# Reading order from an energy curve

Spinless fermions fill half the sites of an infinite chain. They hop between neighbouring sites with amplitude $t$ and repel each other with strength $V$ when they sit on neighbouring sites. If the site densities alternate between $\tfrac12+m$ and $\tfrac12-m$, the chain has staggered order $m$.

Hartree-Fock keeps only single determinants. With $p$ the average $\langle c_i^\dagger c_{i+1}\rangle$ on a bond, their energy per site is

$$\varepsilon=-2tp-V(m^2+p^2).$$

At a given $m$, the best determinant is the one with the largest $p$, whatever the value of $V$. At $m=0$ this is $p_0=1/\pi$. Panel (a) shows the energy of these determinants for three repulsions, which are the ones marked by dotted vertical lines in panel (b). The letters are in no particular order.

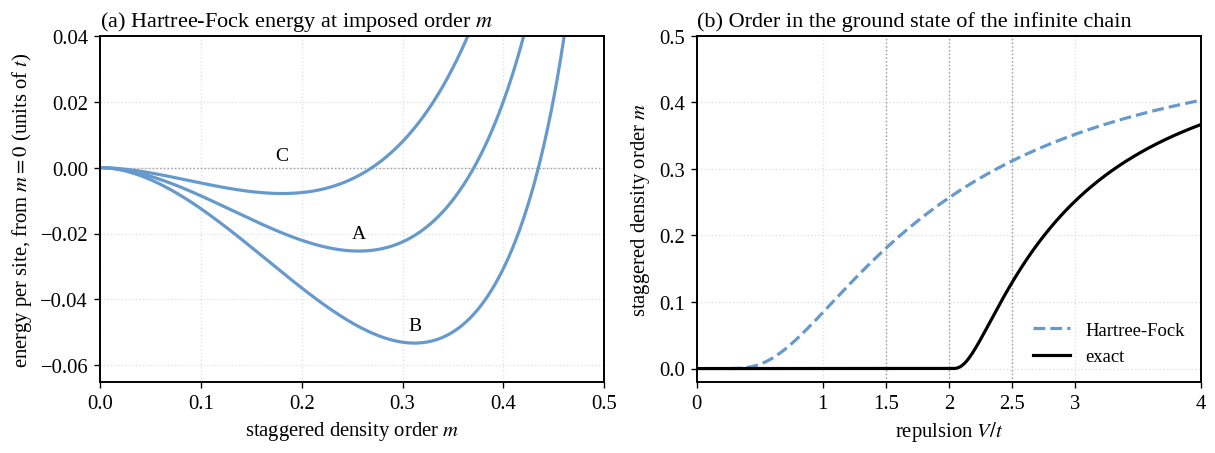

## Exercise

1. Find the repulsion that belongs to each of the curves A, B and C.

2. Read the three energies at $m=0.3$. From them, find the hopping energy that this order costs, the value of $p$, and the repulsion above which the determinant with $m=0.3$ lies below the uniform one.

3. At which repulsion is $m=0.3$ the Hartree-Fock ground state? Explain why this differs from the last result of part 2.

4. For which of the three repulsions is the exact ground state ordered? At $V=2t$, the exact energy per site lies $0.047\,t$ below that of the uniform determinant. What share of this does the ordered determinant recover, and what does that share say about the order in the exact state?

## Solution

**1. A minimum selects an order.** The Hartree-Fock ground state sits at the lowest point of its energy curve, so the horizontal position of a minimum in (a) must equal the height of the dashed line in (b). Curve A is lowest near $m=0.26$, and the dashed line has this height at $V=2t$. The same step gives $V=1.5\,t$ for C and $V=2.5\,t$ for B.

**2. Order has a price and a return.** At fixed $m$ the determinant is the same on all three curves, so its energy relative to $m=0$ is a straight line in $V$:

$$\delta\varepsilon=a\,t-b\,V,\qquad a=2(p_0-p),\qquad b=m^2+p^2-p_0^2 .$$

At $m=0.3$ the curves give about $+0.008\,t$ (C), $-0.023\,t$ (A) and $-0.053\,t$ (B). The steps are nearly equal, as a straight line requires. From C to B the repulsion grows by $t$, so

$$b\approx0.008+0.053=0.061 .$$

Going back from C to $V=0$ leaves the hopping cost alone:

$$a\approx0.008+1.5\times0.061\approx0.10 .$$

Order thus costs about $0.10\,t$ per site in hopping energy. The bond average falls from $0.318$ to

$$p\approx0.318-0.05\approx0.27 .$$

The definition of $b$ provides a check: $0.09+0.27^2-0.318^2\approx0.06$, in agreement with the spacing of the curves.

Cost and return balance at $V/t=a/b\approx0.10/0.061\approx1.6$. Above this repulsion, the determinant with $m=0.3$ lies below the uniform one.

**3. Beating the uniform state is not enough.** The dashed line reaches $m=0.3$ only at $V\approx2.4\,t$. Between $1.6\,t$ and $2.4\,t$, this determinant beats $m=0$ but loses to one with weaker order. Curve A shows such a case: at $m=0.3$ it is well below zero, but already rising from its minimum. The sign of $\delta\varepsilon$ compares two states, whereas the slope tells whether a still better one lies nearby.

**4. The energy gain does not certify the order.** Follow the solid line across the three dotted verticals. It is at zero on the first two and has left zero on the third. Only the repulsion of curve B gives an ordered exact ground state, and there the order is less than half of what Hartree-Fock predicts.

At $V=2t$, the relevant well is A, about $0.025\,t$ deep. The ordered determinant therefore recovers

$$\frac{0.025}{0.047}\approx0.53$$

of the missing energy, a little over half. None of its order is present in the exact state.

Part 2 shows how both statements can hold. The return on order came from $m^2+p^2$, which measures how strongly neighbouring sites avoid being occupied together: their density correlation, with the average density of $\tfrac12$ subtracted from each site, is $-(m^2+p^2)$. In a uniform determinant this avoidance can't exceed $p_0^2\approx0.10$. At $m=0.3$ it reaches about $0.16$, but the determinant obtains the increase by fixing which sites are rich and which are poor along the whole chain.

The exact state isn't bound to that choice. Its fermions can avoid their neighbours while the alternating pattern fades with distance, leaving every site with average density $\tfrac12$. The energy contains only hopping and repulsion between neighbours, so a lower value rewards good short-range correlations. Whether the pattern persists across the chain is a separate question, and at $V=2t$ the two lines in (b) answer it differently.